# Size of potential-surface steps at a PNO threshold

A pair natural orbital (PNO) is kept or discarded according to whether its occupation reaches a threshold $T$. When an occupation passes through $T$ as a bond is stretched, the number of amplitudes changes and the energy jumps. A finite-difference formula whose points straddle the jump reads it as a slope and a curvature.

## Conventions

**Quadratic functional.** Real amplitudes $\mathbf u$ are varied in

$$J(\mathbf u)=\mathbf u^{\mathsf T}A\,\mathbf u+2\,\mathbf v^{\mathsf T}\mathbf u, \tag{1}$$

where $A$ is real, symmetric and positive definite. The minimiser $\mathbf t$ solves $A\mathbf t=-\mathbf v$, and the minimum is $J(\mathbf t)=\mathbf v^{\mathsf T}\mathbf t$. *Deleting* amplitude $p$ means fixing $u_p=0$ and minimising again over the others, with $A$ and $\mathbf v$ unchanged. Principal submatrices of $A$ are positive definite, so each reduced problem has a unique minimiser. We write $\mathbf 1_p$ for the unit vector along amplitude $p$.

**Diagonal pair.** The pair $ii$ consists of the two electrons in one doubly occupied orbital $i$ of a closed-shell determinant. Orbitals are real and orthonormal. In intermediate normalisation, $U_{ab}$ is the amplitude for moving the $\alpha$ electron to virtual orbital $a$ and the $\beta$ electron to virtual orbital $b$. Let $F$ be the virtual block of the Fock matrix, $f_{ii}$ the diagonal Fock element of orbital $i$, and $K_{ab}=(ia|ib)$ the exchange integrals. With coupling to other pairs omitted, the second-order Hylleraas functional is

$$J(U)=\sum_{ab}U_{ab}\,(GU+UG)_{ab}+2\sum_{ab}K_{ab}U_{ab},\qquad G_{ab}=F_{ab}-f_{ii}\delta_{ab}. \tag{2}$$

This has the form (1), with the compound index $ab$, with $K$ in place of $\mathbf v$, and with

$$A_{ab,cd}=G_{ac}\delta_{bd}+\delta_{ac}G_{bd}. \tag{3}$$

We take $G$ positive definite. The eigenvalues of $A$ are sums of two eigenvalues of $G$, so $A$ is positive definite too. The minimiser $\tau$ solves $G\tau+\tau G+K=0$. Its transpose solves the same equation, so uniqueness makes $\tau$ symmetric.

**PNOs.** The spin-summed virtual density of the pair is $\tau\tau^{\mathsf T}+\tau^{\mathsf T}\tau=2\tau^2$. The PNOs are the eigenvectors of $\tau$, which also diagonalise this density. In the PNO basis we define

$$\tau_{ab}=t_a\delta_{ab},\qquad n_a=2t_a^2,\qquad e_a=F_{aa}. \tag{4}$$

Here $n_a$ is the occupation and $e_a$ is the Fock expectation value of the PNO; $F$ need not be diagonal in this basis. A PNO is kept if $n_a\ge T$. *Discarding* PNO $p$ deletes every amplitude in row $p$ and column $p$ of $U$.

**Surface and stencil.** Let $x$ be the displacement of a bond length from a reference value. One occupation $n_p$ crosses $T$ at $x=s$, with the PNO kept for $x\le s$ and discarded for $x>s$. Let $E_{\mathrm s}(x)$ be the smooth branch on which it is kept. We take the gap between the two branches as constant across the stencil and equal to its value $\delta E$ at the crossing:

$$E(x)=E_{\mathrm s}(x)+\delta E\,\Theta(x-s), \tag{5}$$

where $\Theta$ is the unit step. For a spacing $h>0$, with $s$ different from $0$ and $\pm h$, the central-difference gradient and force constant are

$$D_1E=\frac{E(h)-E(-h)}{2h},\qquad D_2E=\frac{E(h)-2E(0)+E(-h)}{h^2}. \tag{6}$$

## The result

Deleting one amplitude from the minimised functional raises the energy by

$$\Delta E_p=\frac{t_p^2}{(A^{-1})_{pp}}. \tag{7}$$

Discarding a PNO of the diagonal pair at occupation $n_p=2t_p^2=T$ raises it by

$$\delta E=T\,(e_p-f_{ii}). \tag{8}$$

If the crossing lies inside the stencil, $0<|s|<h$, then

$$D_1E-D_1E_{\mathrm s}=\frac{\delta E}{2h},\qquad D_2E-D_2E_{\mathrm s}=\operatorname{sgn}(s)\,\frac{\delta E}{h^2}. \tag{9}$$

Both errors vanish for $|s|>h$. If the PNO enters with increasing $x$, the step is $\delta E\,[1-\Theta(x-s)]$ and both errors change sign.

## Route 1: constrained minimisation

### Deleting one amplitude

Write $\mathbf u=\mathbf t+\mathbf d$. Because $A\mathbf t=-\mathbf v$, the terms linear in $\mathbf d$ cancel:

$$J(\mathbf t+\mathbf d)=J(\mathbf t)+\mathbf d^{\mathsf T}A\,\mathbf d. \tag{10}$$

Deletion imposes $d_p=-t_p$. With a Lagrange multiplier $\eta$, we make $\mathbf d^{\mathsf T}A\mathbf d-2\eta\,(d_p+t_p)$ stationary, which gives $A\mathbf d=\eta\,\mathbf 1_p$. The constraint then fixes the multiplier:

$$\mathbf d=\eta\,A^{-1}\mathbf 1_p,\qquad \eta=-\frac{t_p}{(A^{-1})_{pp}}. \tag{11}$$

Inserting this in (10) gives a rise of $\eta^2(A^{-1})_{pp}=t_p^2/(A^{-1})_{pp}$.

Any other allowed displacement is $\mathbf d+\mathbf z$ with $z_p=0$ and $\mathbf z\ne0$. Its cross term is $2\mathbf z^{\mathsf T}A\mathbf d=2\eta z_p=0$, so it costs an additional $\mathbf z^{\mathsf T}A\mathbf z>0$. The stationary point is therefore the constrained minimum, which proves (7).

One allowed displacement is $-t_p\mathbf 1_p$, which zeroes the amplitude and leaves the others where they were. It costs $A_{pp}t_p^2$, so

$$\Delta E_p\le A_{pp}\,t_p^2. \tag{12}$$

For $t_p\ne0$, equality requires this displacement to coincide with (11), which happens when column $p$ of $A$ has no off-diagonal entries. For the pair amplitude $U_{pp}$, equation (3) gives $A_{pp,pp}=2(e_p-f_{ii})$. Deleting that single amplitude thus costs at most $n_p(e_p-f_{ii})$.

### Discarding a PNO

In the PNO basis the full-space equation $G\tau+\tau G+K=0$ reads, element by element,

$$G_{ab}\,(t_a+t_b)+K_{ab}=0. \tag{13}$$

Now keep any subset $\mathcal S$ of the PNOs. The stationarity conditions of the truncated problem are

$$\sum_{c\in\mathcal S}\left(G_{ac}U_{cb}+U_{ac}G_{cb}\right)+K_{ab}=0,\qquad a,b\in\mathcal S.$$

The trial solution $U_{ab}=t_a\delta_{ab}$ turns each of them into (13). By uniqueness it is the truncated minimiser, so the surviving amplitudes keep their values.

The minimum is $\sum_{a\in\mathcal S}K_{aa}t_a$, and the diagonal of (13) gives $K_{aa}=-2G_{aa}t_a$. Hence

$$J_{\mathcal S}=-2\sum_{a\in\mathcal S}G_{aa}t_a^2=-\sum_{a\in\mathcal S}n_a\,(e_a-f_{ii}). \tag{14}$$

Removing $p$ from $\mathcal S$ removes one term and raises the energy by $n_p(e_p-f_{ii})$. At the crossing $n_p=T$, which proves (8). The whole PNO therefore costs the upper bound (12) of its diagonal amplitude.

### Evaluating the stencil

The operators (6) are linear, so their errors are $D_1$ and $D_2$ applied to $\delta E\,\Theta(x-s)$. There are four cases.

| Crossing | $\Theta$ at $-h,\,0,\,h$ | Error of $D_1E$ | Error of $D_2E$ |
|---|---|---|---|
| $s<-h$ | 1, 1, 1 | 0 | 0 |
| $-h<s<0$ | 0, 1, 1 | $\delta E/(2h)$ | $-\delta E/h^2$ |
| $0<s<h$ | 0, 0, 1 | $\delta E/(2h)$ | $+\delta E/h^2$ |
| $s>h$ | 0, 0, 0 | 0 | 0 |

The two middle rows are (9). The sign of the curvature error depends on whether the central point, which has weight $-2$, lies on the raised branch.

## Route 2: switching off and integrating the work

### Deleting one amplitude

Add a penalty of strength $\lambda\ge0$ and minimise without any constraint:

$$W(\lambda)=\min_{\mathbf u}\left[J(\mathbf u)+\lambda u_p^2\right].$$

The matrix of this problem is $A_\lambda=A+\lambda\,\mathbf 1_p\mathbf 1_p^{\mathsf T}$, which is positive definite. Its minimiser obeys $A_\lambda\mathbf t(\lambda)=-\mathbf v$. The bracket is stationary in the amplitudes, so their change with $\lambda$ drops out of the first derivative, as in the Hellmann–Feynman theorem:

$$\frac{dW}{d\lambda}=t_p(\lambda)^2. \tag{15}$$

Define $g(\lambda)=(A_\lambda^{-1})_{pp}$. Differentiating the amplitude equation and the identity $A_\lambda A_\lambda^{-1}=1$ gives

$$\frac{d\mathbf t}{d\lambda}=-t_p(\lambda)\,A_\lambda^{-1}\mathbf 1_p,\qquad \frac{dA_\lambda^{-1}}{d\lambda}=-A_\lambda^{-1}\mathbf 1_p\mathbf 1_p^{\mathsf T}A_\lambda^{-1}. \tag{16}$$

Their $p$ and $pp$ components form a closed system, $dt_p/d\lambda=-g\,t_p$ and $dg/d\lambda=-g^2$. The second equation says that $1/g$ grows with unit slope. The two together say that $t_p/g$ is constant. With $g_0=(A^{-1})_{pp}$,

$$g(\lambda)=\frac{g_0}{1+\lambda g_0},\qquad t_p(\lambda)=\frac{t_p(0)}{1+\lambda g_0}. \tag{17}$$

As $\lambda\to\infty$, both $t_p(\lambda)$ and the penalty $\lambda t_p(\lambda)^2$ tend to zero. The remaining rows of the amplitude equation contain no $\lambda$, and in this limit they become the equations of the reduced problem. Thus $W(\infty)$ is the energy after deletion, and

$$\Delta E_p=\int_0^\infty\frac{t_p(0)^2}{(1+\lambda g_0)^2}\,d\lambda=\frac{t_p(0)^2}{g_0}. \tag{18}$$

This is (7), obtained as the work done in switching the amplitude off.

### Discarding a PNO

Let $\mathcal D$ be any set of PNOs to be discarded. After each deletion the remaining functional again has the form (1), so we can apply (18) to one amplitude after another, in two stages.

First switch off every off-diagonal amplitude that has an index in $\mathcal D$. By (4), each of these is zero at the minimum. Equation (17) keeps it zero for all $\lambda$, equation (16) then leaves all other amplitudes at rest, and (18) gives no work.

Next switch off the diagonal amplitudes $U_{pp}$ with $p\in\mathcal D$. According to (3), $U_{pp}$ couples to amplitudes of the forms $U_{pa}$ and $U_{ap}$ and to no others. The first stage has removed all of these with $a\ne p$. In the remaining matrix, $U_{pp}$ therefore forms a block of its own with the single entry $2G_{pp}$, so that $g_0=1/(2G_{pp})$. The work is

$$\frac{t_p^2}{g_0}=2t_p^2\,G_{pp}=n_p\,(e_p-f_{ii}).$$

Because the block is decoupled, (16) again leaves the other amplitudes at rest. Two sets $\mathcal D$ that differ by one PNO thus differ in energy by this amount. Setting $n_p=T$ gives (8).

### Integrating the slope across the stencil

For a continuously differentiable function, the fundamental theorem of calculus turns (6) into weighted integrals of the slope:

$$D_1E=\frac1{2h}\int_{-h}^{h}E'(x)\,dx,\qquad D_2E=\frac1{h^2}\int_{-h}^{h}\operatorname{sgn}(x)\,E'(x)\,dx. \tag{19}$$

Replace the abrupt step by a smooth ramp that rises by $\delta E$ between $s-w$ and $s+w$. Choose $w$ small enough that this interval contains none of the points $0,\pm h$. The ramp adds to $E'$ a peak of area $\delta E$, confined to that interval.

For $0<|s|<h$, the weights in (19) are constant over the peak, with values $1/(2h)$ and $\operatorname{sgn}(s)/h^2$. Multiplying them by the area gives (9). For $|s|>h$, the peak lies outside the range of integration and contributes nothing.

Neither the width nor the shape of the ramp enters, so the result holds in the limit $w\to0$. It also follows that smoothing the threshold leaves both errors unchanged as long as the whole ramp fits between two neighbouring stencil points.

## What each route assumes

**Both routes** take the energy to be the minimum of a real, positive definite quadratic functional. For (8), both use an uncoupled diagonal pair, PNOs built from the full-space minimiser of that same functional, and the normalisation $n_p=2t_p^2$. Both take the truncated energy without a correction for discarded PNOs. By (14), adding $-n_a(e_a-f_{ii})$ for each discarded PNO would restore the full pair energy and remove the step of this functional.

**Route 1** compares two minima directly. It uses the quadratic expansion (10) and the uniqueness of the constrained minimiser. Its pair argument needs the full-space equation (13) to hold for every retained element. Its stencil argument uses three function values and requires no differentiability in $x$.

**Route 2** follows a path between the minima. It needs $A_\lambda$ to be invertible for all $\lambda\ge0$, and it needs the amplitudes to be stationary along the path so that (15) holds. Its pair argument uses the vanishing off-diagonal amplitudes and the coupling pattern (3), without evaluating $K$. Its stencil argument needs a continuously differentiable $E_{\mathrm s}$ and a ramp that avoids the stencil points.

**The constant gap** in (5) is a premise of both stencil arguments, as is the restriction to one crossing. If the gap is instead $\delta E+\gamma(x-s)$, substitution in (6) for $0<|s|<h$ gives the errors

$$\frac{\delta E+\gamma\,(h-s)}{2h}\qquad\text{and}\qquad\frac{\operatorname{sgn}(s)\,\delta E+\gamma\,(h-|s|)}{h^2}.$$

These reduce to (9) when $|\gamma|h\ll\delta E$.

## Harmonic frequency of a model N₂ molecule

### The step

Take a model pair with three PNOs and a threshold $T$ = 1.0 × 10⁻⁷. At the crossing, the assumed diagonal elements of $G$ are 30 eV, 50 eV and 80 eV, and all off-diagonal elements are assumed to be 10 eV. The first two amplitudes are assumed to be −0.05 and −0.01. The third sits at the threshold, $t_3=-\sqrt{T/2}$ = −2.24 × 10⁻⁴. Equation (13) then fixes $K$.

Discarding the third PNO and minimising over the four remaining amplitudes raises the energy by 8.00 × 10⁻⁶ eV, in agreement with (8). Deleting $U_{33}$ alone and minimising over the eight remaining amplitudes raises it by 7.84 × 10⁻⁶ eV, in agreement with (7). The second value is smaller because the amplitudes $U_{3a}$ and $U_{a3}$ are still free to relax.

### The frequency

Give each nucleus the mass $m$ = 14.003 amu, so that the reduced mass is $\mu=m/2$. Measure $x$ from the minimum of the smooth branch, which we model as

$$E_{\mathrm s}(x)=\tfrac12kx^2+\tfrac16k_3x^3+\tfrac1{24}k_4x^4.$$

We assume $k$ = 140 eV/Å² and $k_4$ = 7000 eV/Å⁴, so all frequencies below belong to this model. With $c$ the speed of light, its harmonic wavenumber is $\tilde\nu=\sqrt{k/\mu}/(2\pi c)$ = 2332 cm⁻¹.

The cubic term cancels in the second difference, leaving $D_2E_{\mathrm s}=k+k_4h^2/12$. With (9), the finite-difference wavenumber is

$$\tilde\nu_{\mathrm{FD}}=\tilde\nu\,\sqrt{1+\frac{k_4h^2}{12k}+\sigma\,\frac{\delta E}{kh^2}}, \tag{20}$$

where $\sigma=\operatorname{sgn}(s)$ for a crossing inside the stencil and $\sigma=0$ otherwise. For the step of the model pair, the last three columns give $\tilde\nu_{\mathrm{FD}}-\tilde\nu$ in cm⁻¹.

| $h$ (Å) | $\delta E/(2h)$ (meV/Å) | $\delta E/h^2$ (eV/Å²) | $\sigma=0$ | $\sigma=+1$ | $\sigma=-1$ |
|---|---|---|---|---|---|
| 0.001 | 4 | 8 | 0.00486 | 65.7 | −67.6 |
| 0.003 | 1.33 | 0.889 | 0.0437 | 7.43 | −7.37 |
| 0.01 | 0.400 | 0.0800 | 0.486 | 1.15 | −0.180 |
| 0.03 | 0.133 | 0.00889 | 4.37 | 4.44 | 4.29 |

The step term exceeds the quartic term at the smallest spacing, and the order is reversed at the largest.

### Choosing the spacing

For $k_4>0$, the largest force-constant error over the three values of $\sigma$ is $B(h)=k_4h^2/12+\delta E/h^2$. Setting $dB/dh=0$ gives

$$h_*=\left(\frac{12\,\delta E}{k_4}\right)^{1/4},\qquad B(h_*)=\sqrt{\frac{k_4\,\delta E}{3}}. \tag{21}$$

In the model, $h_*$ = 0.0108 Å and $B(h_*)$ = 0.137 eV/Å², which shifts the wavenumber by 1.14 cm⁻¹. At fixed $e_p-f_{ii}$, equation (8) makes $\delta E$ proportional to $T$. The best spacing then scales as $T^{1/4}$ and the worst-case force-constant error at that spacing as $T^{1/2}$, so reducing this error by a factor of 10 requires a threshold lower by a factor of $10^2$.

The plot below shows the magnitude of the wavenumber error from (20) against the spacing for the three values of $\sigma$, with $\delta E$ = 8.00 × 10⁻⁶ eV, $k$ = 140 eV/Å² and $k_4$ = 7000 eV/Å⁴ held fixed. Well below $h_*$, a crossing inside the stencil gives an error that grows roughly as $1/h^2$ when $h$ is reduced, while well above $h_*$ all three curves merge into the quartic error, which grows as $h^2$. At $h_*$ the $\sigma=+1$ curve has its minimum of 1.14 cm⁻¹, and the $\sigma=-1$ curve dips because the step and quartic terms cancel there and the error changes sign.

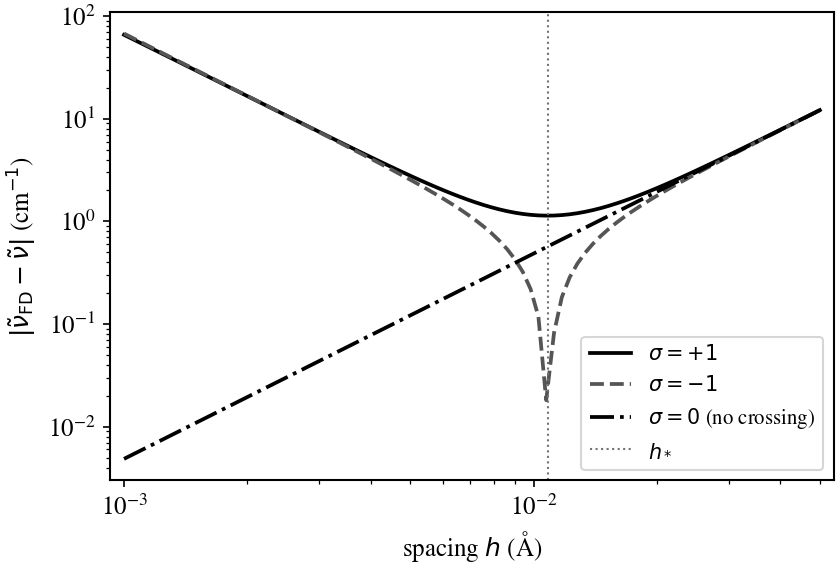

